# Redeposited SiBrₓ on the walls of a polysilicon gap: a bound that holds at any etch rate

## Problem

A long, straight gap of width $w$ = 100 nm is etched into polysilicon in a bromine plasma that contains some oxygen. Part of the silicon leaves the floor as SiBrₓ fragments. A fragment that lands on a sidewall may be oxidised there and stay as a silicon-oxide-like film. Otherwise it leaves the wall again.

The etch has two steps:

| Step | Floor rate | Duration |
|---|---|---|
| 1 | 4 nm/s | 60 s |
| 2 | 1 nm/s | 60 s |

The chemistry is that of a model system with four assumed parameters, the same in both steps:

- The fraction of etched silicon atoms that leave as film-forming SiBrₓ, one silicon atom per fragment, is $f$ = 0.02.
- The density of silicon atoms in the polysilicon is $n_\mathrm{Si}$ = 5 × 10²² cm⁻³.
- The density of silicon atoms in the film is $n_\mathrm{film}$ = 2.2 × 10²² cm⁻³.
- The sticking probability per wall impact is $s$ = 0.05.

Consider the wall point at the top edge of the polysilicon, where the floor was when the etch began.

1. Find $c$, the film volume deposited per volume of polysilicon etched if every film-forming fragment is retained.
2. Find the film thickness that first impacts alone give this point by the end of step 2.
3. Find an upper bound on the full thickness, with all later impacts included, that holds at any etch rate and any final depth.
4. The film on both walls together may narrow the gap by at most 3 nm. Does the bound guarantee this? If not, which $f$ would?

**Premises of the model**

- The walls are vertical, and the gap is much longer than it is wide, so it is treated as infinitely long. The film is thin enough for $w$ to be held fixed in the transport calculation.
- Fragments fly freely between surfaces. The floor counts as stationary during the stay of one fragment in the gap.
- The floor emits fresh fragments uniformly, with a cosine distribution about its normal.
- A fragment that does not stick to a wall is re-emitted with a cosine distribution. All wall surfaces, the mask included, have the same $s$.
- The floor retains no film. A fragment that falls back onto it is re-emitted.
- Fragments that leave through the mouth do not return, and film on the walls is not removed.

## Solution

### Step 1: film volume per etched volume

A volume $V$ of polysilicon contains $n_\mathrm{Si}V$ silicon atoms, of which $f n_\mathrm{Si}V$ leave in film-forming fragments. Each retained fragment adds a film volume $1/n_\mathrm{film}$. Hence

$$c=\frac{f\,n_\mathrm{Si}}{n_\mathrm{film}} .$$

With the assumed values,

$c$ = 0.02 × (5 × 10²² cm⁻³) / (2.2 × 10²² cm⁻³) = 0.0455.

The units cancel, so $c$ is a pure number.

### Step 2: first-impact flux on the wall

Let the floor recede at the rate $v$. It then emits fresh fragments worth a film volume $cv$ per unit floor area and unit time. This quantity has the unit of a velocity, nm/s.

Take a wall point at height $h$ above the floor. A floor element lies at distance $x$ from the foot of this wall and at position $y$ along the gap. Its distance from the wall point is $r=\sqrt{x^2+y^2+h^2}$. The cosine of the emission angle is $h/r$, and the cosine of the angle of incidence on the wall is $x/r$. Cosine emission, normalised over the half-space, therefore gives the incident film volume per unit wall area and time

$$\Phi_1(h)=cv\int_0^w\! dx\int_{-\infty}^{\infty}\! dy\;\frac{h\,x}{\pi\,(x^2+y^2+h^2)^2}.$$

The integral along the gap is

$$\int_{-\infty}^{\infty}\frac{dy}{(x^2+h^2+y^2)^2}=\frac{\pi}{2\,(x^2+h^2)^{3/2}},$$

which leaves

$$\Phi_1(h)=\frac{cv}{2}\int_0^w\frac{h\,x\,dx}{(x^2+h^2)^{3/2}}
=\frac{cv}{2}\left(1-\frac{h}{\sqrt{h^2+w^2}}\right).$$

Just above the floor, as $h\to0$, the wall receives half of the emitted flux density. Far above the floor, the bracket tends to zero.

### Step 3: the etch rate cancels

A fraction $s$ of the first impacts sticks, so the first-impact thickness $T_1$ grows as $dT_1/dt=s\,\Phi_1(h)$. The height of the wall point above the floor grows as $dh/dt=v$. Dividing the two removes $v$:

$$\frac{dT_1}{dh}=\frac{cs}{2}\left(1-\frac{h}{\sqrt{h^2+w^2}}\right).$$

This holds even if $v$ changes during the etch. The point starts at $h=0$. Integration up to the final height $H$ gives

$$\boxed{T_1(H)=\frac{cs}{2}\left(H+w-\sqrt{H^2+w^2}\right)}$$

For $H\to\infty$ the difference $H-\sqrt{H^2+w^2}$ tends to zero, so $T_1$ rises towards $csw/2$.

### Step 4: first-impact film in numbers

The floor ends at the depth

$H$ = (4 nm/s)(60 s) + (1 nm/s)(60 s) = 300 nm.

The square root is $\sqrt{H^2+w^2}$ = 316.2 nm, and so

$T_1$ = ½ × 0.0455 × 0.05 × (300 + 100 − 316.2) nm = 0.0952 nm.

Step 1 of the etch supplies 0.0909 nm of this and step 2 supplies 0.00429 nm. If the two etch steps are run in the reverse order, the total $T_1$ is unchanged, because it depends on $H$ and not on the path in time.

The approach to the limit $csw/2$ = 0.114 nm follows from the boxed formula:

| $H/w$ | $T_1$ in nm | $T_1/(csw/2)$ |
|---|---|---|
| 1 | 0.0666 | 0.586 |
| 2 | 0.0868 | 0.764 |
| 3 | 0.0952 | 0.838 |

### Step 5: later impacts and the bound on the full film

At the assumed sticking probability, a fraction $1-s$ = 0.950 of the fragments leaves the wall again after the first impact. These fragments can stick elsewhere in the gap. The full thickness $T$ therefore cannot be bounded by $csw/2$, which counts first impacts alone. A balance of fragments supplies the bound.

Let $D$ be the height of the mouth above the floor. Define $K_D(h)\,dh$ as the probability that a fresh fragment from the floor finally sticks between heights $h$ and $h+dh$, on either wall and after any number of impacts. $K_D$ has the unit nm⁻¹.

When the floor recedes by $dh$, it releases a film volume $cw\,dh$ per unit length of gap. By symmetry, half of what sticks at a given height goes to each wall. The wall point therefore gains

$$dT=\frac{cw}{2}\,K_D(h)\,dh .$$

Now compare the real gap with one whose walls continue upwards without end. Every path that ends on the wall before reaching the mouth is the same in both. A fragment that would have left through the mouth may, in the taller gap, come back and stick at height $h$. Hence $K_D(h)\le K_\infty(h)$.

The function $K_\infty(h)$ is the same for every position of the floor, since the floor always sees the same endless walls above it. One fragment can stick at most once, so the integral of $K_\infty$ over all heights is at most 1. Together,

$$T(H)\le\frac{cw}{2}\int_0^H K_\infty(h)\,dh\le\frac{cw}{2}.$$

Since film is not removed, later impacts can add to $T_1$ but cannot reduce it. The result is the bracket

$$\boxed{\frac{cs}{2}\left(H+w-\sqrt{H^2+w^2}\right)\;\le\;T\;\le\;\frac{cw}{2}}$$

Neither side contains the etch rate, and the upper side contains neither $s$ nor $H$.

At the assumed $s$ = 0.05, the first-impact thickness $T_1$ levels off far below the upper bound $cw/2$, whereas at $s=1$ it rises towards that bound. Both curves show $T_1$ against the final height $H$ on a logarithmic thickness scale, with $w$ = 100 nm and $c$ = 0.0455 held fixed. For each $s$, the full thickness $T$ lies between the corresponding curve and the horizontal line.

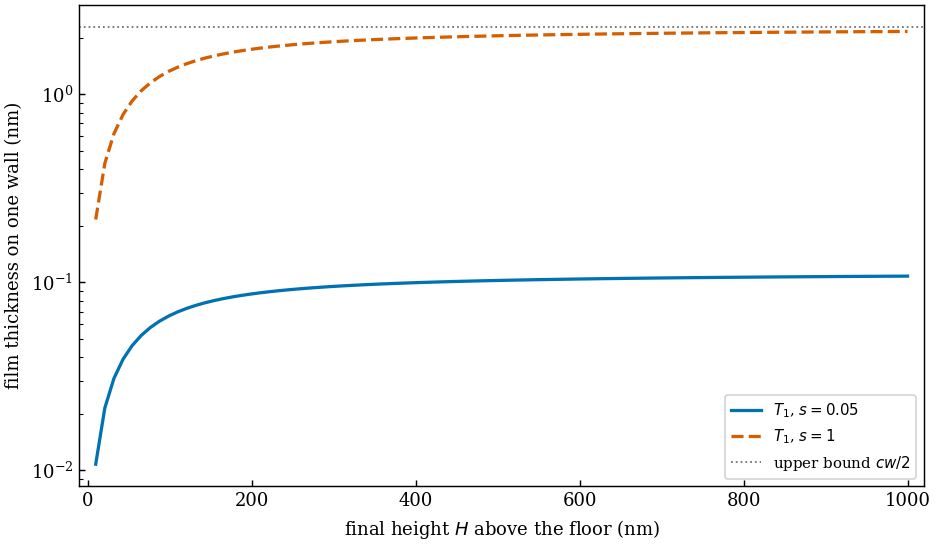

### Step 6: why low sticking does not lower the bound

Between endless walls, a flight that starts on a wall or on the floor ends on a surface with probability 1, and a flight from the floor ends on a wall. A fragment thus keeps hitting walls until it sticks. The probability that it survives $n$ wall impacts is $(1-s)^n$, which tends to zero for any $s>0$. The integral of $K_\infty$ over all heights is then equal to 1.

For a wall point far below the mouth, with the floor finally far below the point, $T$ therefore approaches $cw/2$. A small $s$ spreads the film over a greater height, but in this limit it does not reduce the thickness. No smaller upper bound holds for all etch depths and all mask heights.

### Step 7: bound in numbers and the narrowing limit

The upper bound for one wall is

$cw/2$ = ½ × 0.0455 × 100 nm = 2.27 nm.

Two walls narrow the gap by at most twice this amount:

$cw$ = 0.0455 × 100 nm = 4.55 nm.

This exceeds the permitted 3 nm, so the bound does not guarantee the limit at the assumed $f$. It does not prove a violation either, since the actual film may lie below the bound.

A guarantee follows from $cw\le\Delta w$, where $\Delta w$ is the permitted narrowing. Inserting $c$ from Step 1 gives

$$f\le\frac{\Delta w}{w}\,\frac{n_\mathrm{film}}{n_\mathrm{Si}} .$$

The right-hand side is (3 nm / 100 nm) × (2.2 × 10²² cm⁻³ / 5 × 10²² cm⁻³) = 0.0132.

## Answers

1. The film volume per etched volume is $c$ = 0.0455.
2. First impacts give the top edge of the polysilicon 0.0952 nm of film.
3. With all impacts included, the film on one wall is at most $cw/2$ = 2.27 nm, at any etch rate and any depth.
4. The possible narrowing of up to 4.55 nm is above the limit of 3 nm. A film-forming fraction of at most 0.0132 would guarantee the limit, whatever the sticking probability.

These values belong to the model with its assumed parameters. In this model, a change of etch rate at fixed $c$ leaves the bound where it is. To lower the bound at a given gap width, the recipe has to reduce $c$, the film-forming yield per etched volume.